# Rotational predissociation of H₂: how does the rate respond to rotation, vibration, bond depth and isotope?

## Question

I am modelling an H₂ molecule that rotates so fast that its lowest vibrational level lies above the dissociation limit and decays by tunnelling through the centrifugal barrier. My radial potential is a Morse curve plus the centrifugal term,

$$V(r)=D_e(1-y)^2+\frac{\lambda}{r^2},\qquad y=e^{-a(r-r_e)},\qquad \lambda=\frac{\hbar^2J(J+1)}{2\mu},$$

with the assumed parameters $D_e$ = 4.7 eV, $r_e$ = 0.75 Å and $a$ = 2 Å⁻¹. The reduced mass $\mu$ is half the atomic mass, which is 1.008 amu for H and 2.014 amu for D.

For a cubic metastable well with bottom frequency $\omega_0$ and barrier height $V_0$, the decay rate of level $n$ is

$$\Gamma_n=\frac{\omega_0}{2\pi}\,\frac{\sqrt{2\pi}}{n!}\,(432\,v)^{n+1/2}\,e^{-36v/5},\qquad v=\frac{V_0}{\hbar\omega_0}.\tag{1}$$

Starting from $n=0$ and $J$ = 34, which way does the rate go, and by how much, if I

1. add one unit of rotation,
2. add one vibrational quantum,
3. deepen the bond by 1 %,
4. replace H₂ by D₂ and raise $J$ to restore the barrier,
5. replace H₂ by D₂ at the same $J$?

The prefactor in (1) grows with $v$ while the exponential falls, and $J$ does not appear at all. How do I read off the signs before computing anything?

## Answer

Changes 1 and 2 speed the decay up, changes 3 and 4 slow it down, and change 5 stops it. To see this, express $\omega_0$ and $v$ through the distance from the critical rotation at which the well disappears.

I take $\Gamma$ to be the decay rate of the population, so the lifetime is $1/\Gamma$. The nuclei move on one electronic curve, the same for both isotopes, and $J$ is conserved. All numbers rest on your assumed parameters and belong to the model.

### What goes into the rate formula

Measure $x$ and the energy from the minimum, and write the cubic well as

$$V=\tfrac12\mu\omega_0^2x^2\left(1-\frac xw\right),\qquad V_0=\tfrac{2}{27}\mu\omega_0^2w^2 .$$

With $\ell=\sqrt{\hbar/\mu\omega_0}$, put $\xi=x/\ell$ and $W=w/\ell$, so that $W^2=27v/2$. Write $N=n+\tfrac12$ and assume $N\ll v$, so that the level is harmonic, $E=N\hbar\omega_0$.

The WKB state normalised in the well has the density $(\mu\omega_0/2\pi|p|)\exp(-2\int|p|\,dx/\hbar)$ under the barrier, where $|p|=\sqrt{2\mu(V-E)}$. The connection formula at the outer turning point converts this into the outgoing flux $(\omega_0/2\pi)e^{-\theta}$, with $\theta=(2/\hbar)\int|p|\,dx$ taken across the whole barrier.

In the harmonic part of the barrier, for $\xi\gg\sqrt{2N}$,

$$2\int_{\sqrt{2N}}^{\xi}\sqrt{\xi'^2-2N}\,d\xi'\simeq\xi^2-N-N\ln\frac{2\xi^2}{N}.\tag{2}$$

The WKB tail and the tail of the normalised oscillator eigenfunction are therefore

$$|\psi_{\rm WKB}|^2\simeq\frac{e^{-\xi^2}}{2\pi\ell\,\xi}\left(\frac{2e\xi^2}{N}\right)^{N},\qquad |\psi_{\rm osc}|^2\simeq\frac{2^n\xi^{2n}e^{-\xi^2}}{\sqrt\pi\,n!\,\ell}.$$

They depend on $\xi$ in the same way. Matching the WKB tail to the oscillator multiplies the flux by their ratio:

$$\Gamma_n=g_n\frac{\omega_0}{2\pi}e^{-\theta},\qquad g_n=\frac{\sqrt{2\pi}}{n!}\left(\frac Ne\right)^N.\tag{3}$$

This gives $g_0=\sqrt{\pi/e}$ = 1.075 and $g_1$ = 1.028.

At $E=0$ the exponent is $2W^2\int_0^1z\sqrt{1-z}\,dz=36v/5$. To find the change at $E=N\hbar\omega_0$, split the integral at a point $\xi_1$ in the harmonic part. By (2), the inner piece changes by $-N-N\ln(2\xi_1^2/N)$. To first order in $N$, the outer piece changes by

$$-2N\int_{\xi_1}^{W}\frac{d\xi}{\xi\sqrt{1-\xi/W}}\simeq-2N\ln\frac{4W}{\xi_1}.$$

The split point drops out of the sum, and $32W^2=432v$, so

$$\theta\simeq\frac{36v}{5}-N\ln\frac{432\,e\,v}{N}.$$

Inserting this into (3) cancels the factor $(N/e)^N$ and gives (1).

### Where the rotation enters

The slope of your potential is

$$V'(r)=\frac{2}{r^3}\,[h(r)-\lambda],\qquad h(r)=D_e\,a\,r^3y(1-y).$$

The function $h$ vanishes at $r_e$ and at infinity, and between them $(\ln h)''=-3/r^2-a^2y/(1-y)^2<0$. It therefore has a single maximum, $\lambda_c=h(r_c)$. For $0<\lambda<\lambda_c$ the potential has a well and a barrier, which merge at $\lambda=\lambda_c$. Define

$$\varepsilon=1-\frac{\lambda}{\lambda_c},\qquad A=\frac{2\lambda_c}{r_c^3},\qquad \kappa=-(\ln h)''\big|_{r_c}.$$

Assume $\varepsilon\ll1$ and count $u=r-r_c$ as being of order $\sqrt\varepsilon$. To leading order $V'=A(\varepsilon-\kappa u^2/2)$, so the potential is cubic, with its minimum at $-u_0$ and its maximum at $+u_0$:

$$u_0=\sqrt{\frac{2\varepsilon}{\kappa}},\qquad V_0=\tfrac43A\,\varepsilon\,u_0,\qquad \mu\omega_0^2=A\kappa u_0 .\tag{4}$$

I call (1) with (4) the cubic model. The quantities $r_c$ and $\kappa$ do not depend on $D_e$, $\mu$ or $J$, while $A$ and $\lambda_c$ are proportional to $D_e$. With $X=J(J+1)$ this gives

$$\omega_0\propto\sqrt{\frac{D_e}{\mu}}\;\varepsilon^{1/4},\qquad v\propto\sqrt{\mu D_e}\;\varepsilon^{5/4},\qquad 1-\varepsilon\propto\frac{X}{\mu D_e}.\tag{5}$$

### The signs, by reasoning

At fixed $n$, the logarithmic differential of (1) is

$$d\ln\Gamma_n=d\ln\omega_0-K\,d\ln v,\qquad K=\frac{36v}{5}-N .$$

A level below the barrier top has $v>N$, so $K>31N/5\ge31/10$. The exponential thus outweighs the prefactor: raising $v$ at fixed $\omega_0$ lowers the rate. Substituting (5) gives

$$d\ln\Gamma_n=Q\,d\ln X-\left(Q+\frac{K+1}{2}\right)d\ln\mu-\left(Q+\frac{K-1}{2}\right)d\ln D_e,\tag{6}$$

where

$$Q=\frac{5}{4}\left(K-\frac{1}{5}\right)\frac{1-\varepsilon}{\varepsilon}.$$

Since $K>1$ and $0<\varepsilon<1$, both $Q$ and the two brackets in (6) are positive. The terms in $Q$ describe the change of $\varepsilon$, and the others describe the change of mass or energy scale at fixed $\varepsilon$.

**1. More rotation: faster.** Raising $X$ reduces $\varepsilon$. The barrier height falls as $\varepsilon^{3/2}$ and the distance from minimum to maximum as $\varepsilon^{1/2}$. The attempt frequency falls too, but it supplies just the $-1/5$ in the factor $K-1/5$ of $Q$.

**2. More vibration: faster.** The potential is unchanged, and (1) gives

$$\frac{\Gamma_{n+1}}{\Gamma_n}=\frac{432\,v}{n+1}.\tag{7}$$

If the upper level is below the barrier top, then $v>n+1$, so this ratio exceeds 432.

**3. A deeper bond: slower.** A larger $D_e$ raises $\lambda_c$, which moves the same $J$ further from the critical rotation. It also raises the energy scale at fixed $\varepsilon$. Both contributions to (6) are negative.

**4. D₂ behind the same barrier: slower.** Holding $X/\mu$ fixed keeps the potential fixed, and the terms in $Q$ cancel. With the mass ratio $\rho=\mu_{\rm D}/\mu_{\rm H}$, the frequency is divided by $\sqrt\rho$ and $v$ is multiplied by $\sqrt\rho$. For $n=0$,

$$\ln\frac{\Gamma_{\rm D}}{\Gamma_{\rm H}}=-\frac{36\,v_{\rm H}}{5}\left(\sqrt\rho-1\right)-\frac14\ln\rho .\tag{8}$$

**5. D₂ at the same rotational quantum number: slower still.** The mass effect of change 4 remains. In addition the centrifugal term is divided by $\rho$, so the term $-Q\,d\ln\mu$ is no longer compensated.

### The sizes, by calculation

The maximum of $h$ lies at $r_c$ = 1.77 Å, and for H₂ the well disappears at $J$ = 37.2. In the reference state the cubic model has $V_0$ = 207 meV and $\Gamma_{\rm ref}$ = 4.3 × 10⁹ s⁻¹, a lifetime of 0.23 ns. The response coefficients are $K$ = 12.5 and $Q$ = 79.0.

For change 4, $\rho$ = 1.998, and the same barrier would require $J$ = 48.26. I use the nearest integer, 48.

In the table, the linear estimate is (6) with the reference coefficients and the finite changes of $\ln X$, $\ln\mu$ and $\ln D_e$. The last two columns come from evaluating (4) and (1) afresh.

| Change | $\varepsilon$ | $\hbar\omega_0$ (meV) | $v$ | Linear estimate | $\ln(\Gamma/\Gamma_{\rm ref})$ | $\Gamma/\Gamma_{\rm ref}$ |
|---|---|---|---|---|---|---|
| Reference | 0.163 | 114 | 1.81 | 0 | 0 | 1 |
| 1. $J$ = 35 | 0.114 | 104 | 1.15 | 4.52 | 4.40 | 81 |
| 2. $n=1$ | 0.163 | 114 | 1.81 | – | 6.66 | 781 |
| 3. Deeper bond | 0.171 | 116 | 1.93 | -0.84 | -0.85 | 0.43 |
| 4. D₂, $J$ = 48 | 0.172 | 81.9 | 2.73 | -5.54 | -6.79 | 0.0011 |

In change 1 the barrier drops to 120 meV. The exponential contributes 4.71 to the logarithm of the rate ratio and the whole prefactor contributes -0.31, which settles the competition you asked about.

Change 2 is the one in which the matching factor affects the ratio, through $g_1/g_0$ = 0.956. In the other rows $n$ is fixed and $g_n$ cancels.

In change 3 the term $Q$ supplies 93 % of the linear response. The deeper bond therefore acts mainly by moving the critical rotation away.

In change 4, equation (8) gives -5.56 for an unchanged barrier. The rest of the tabulated value comes from rounding $J$ down, which increases $\varepsilon$. The linear estimate is too small in magnitude because it replaces the growth of $v$, such as the factor $\sqrt\rho$, by a term linear in the logarithms.

Change 5 takes $\varepsilon$ to 0.58, so I drop the expansion in $\varepsilon$ and use the full $V(r)$. Take the level to be the minimum of $V$ plus $\hbar\omega/2$, with $\mu\omega^2=V''$ at that minimum. The reference level of H₂ then lies 0.39 eV above the dissociation limit $D_e$. The level of D₂ at the same $J$ lies 1.38 eV *below* that limit. There is no continuum at this energy, so the state is bound and its tunnelling rate is zero.

### What the two expansions do to the sizes

The table rests on the premises $N\ll v$ and $\varepsilon\ll1$. Each can be relaxed within (3).

**The expansion in $N/v$.** Among the rows of the table this parameter is largest for change 2, where it is 0.83. Keep the cubic potential, but fix each level by $\oint p\,dx=2\pi\hbar N$. In (3), use the classical frequency at that energy and the numerically integrated $\theta$. The ratio $\Gamma_1/\Gamma_0$ becomes 411, against 781 from (7). Its logarithm is 6.02 instead of 6.66, so the increase remains but is smaller.

**The expansion in $\varepsilon$.** For $n=0$, keep the harmonic level and frequency, now taken from the minimum of the full $V(r)$ as in change 5, and integrate $\theta$ through the full barrier. The cubic falls without bound on the outside, whereas the full potential levels off at $D_e$. At the reference level the full barrier is 1.65 Å wide, against 0.965 Å for the cubic, and the reference rate becomes 5.4 × 10⁷ s⁻¹. Relative to each model's own reference rate, the responses are:

| Change | $\ln(\Gamma/\Gamma_{\rm ref})$, cubic model | $\ln(\Gamma/\Gamma_{\rm ref})$, full barrier |
|---|---|---|
| 1. $J$ = 35 | 4.40 | 8.8 |
| 3. Deeper bond | -0.85 | -2.1 |
| 4. D₂, $J$ = 48 | -6.79 | -14.1 |

All three signs predicted by (6) hold for the full barrier. The sizes depend on the shape of the barrier: for these changes, the logarithmic responses of the full Morse-plus-centrifugal potential are 2.0 to 2.4 times those of the cubic model.

The plot below shows the $n=0$ rate of H₂ against $J$, treated as continuous, in both models, for $D_e$ = 4.7 eV and for a bond deeper by 1 %, with $r_e$ and $a$ fixed. In both models the rate rises steeply with rotation, and the deeper bond lowers it throughout. The two models nearly agree at $J$ = 35, but as $J$ moves down, away from the critical rotation, the full-barrier rate drops orders of magnitude below the cubic one.

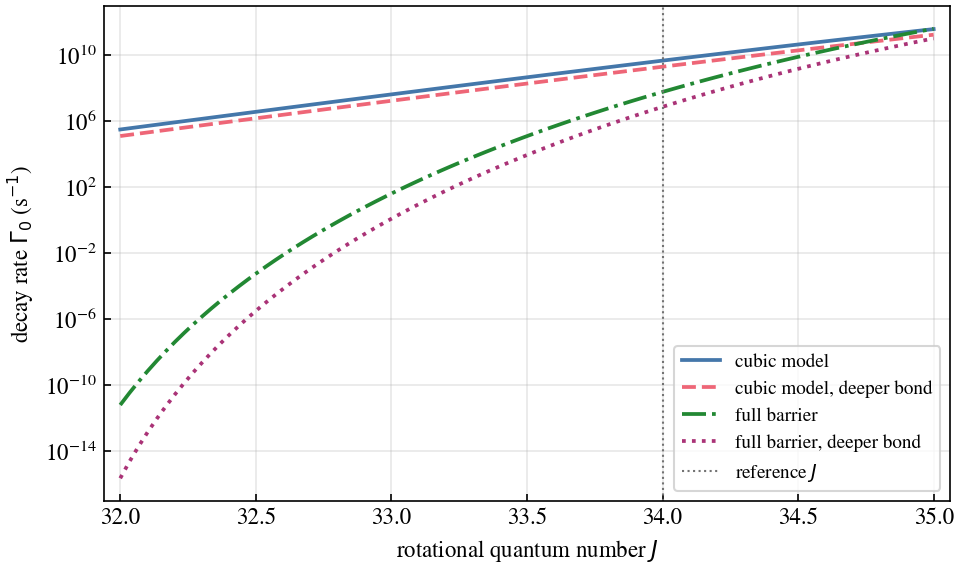

